# Finding the depth of a quantum well from one energy level

An electron sits in a thin layer whose material resembles GaAs between AlGaAs barriers. We are given its lowest level, 64.37 meV above the well bottom, and want the height of the walls, the conduction offset $V_c$. A square-well model supplies the level for any trial $V_c$; the figure lets us run it backwards.

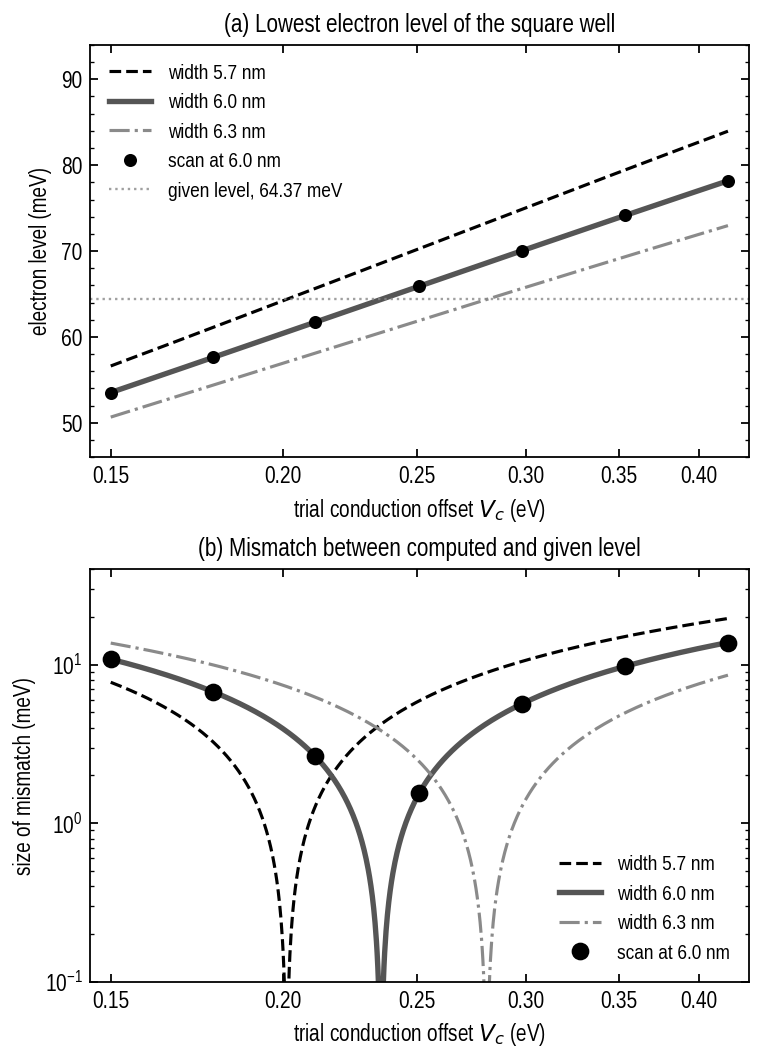

**1. Find the direction.** In panel (a), follow the solid curve. Higher walls let the electron's wave leak out less, which squeezes it and raises its energy. The curve never turns back, so within this range it meets the dotted line only once.

**2. Find the dip.** Panel (b) plots the distance from that line, without its sign. A logarithmic axis has no place for zero, so an exact match becomes a funnel running off the bottom. Its position carries the answer; its visible depth is only where the axis was cut.

**3. Pin it down from two points.** The black points on either side of the solid funnel lie at about 0.21 and 0.25 eV, with mismatches near 2.6 and 1.6 meV. Panel (a) shows that the first is too low and the second too high, so the level climbs $2.6+1.6=4.2$ meV between them. Treating that short stretch as straight,

$$V_c \approx 0.21+\frac{2.6}{4.2}\times 0.04 \approx 0.235\ \text{eV}.$$

Check this against the funnel.

**4. Test the assumption.** That answer takes the width to be 6.0 nm. Now read the positions of the other two funnels and divide each by 0.235 eV. A 5% change in width moves the inferred offset by roughly 15 to 20%, and a wider well demands higher walls.

The reason is in panel (a): the level responds weakly to wall height, so a small shift of the curve slides the crossing a long way. All three widths reproduce the given level exactly. One level therefore fixes a pairing of width and offset; to get the offset alone, the width must be known independently, and known well.

Cost: the run behind this needed 0.04 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
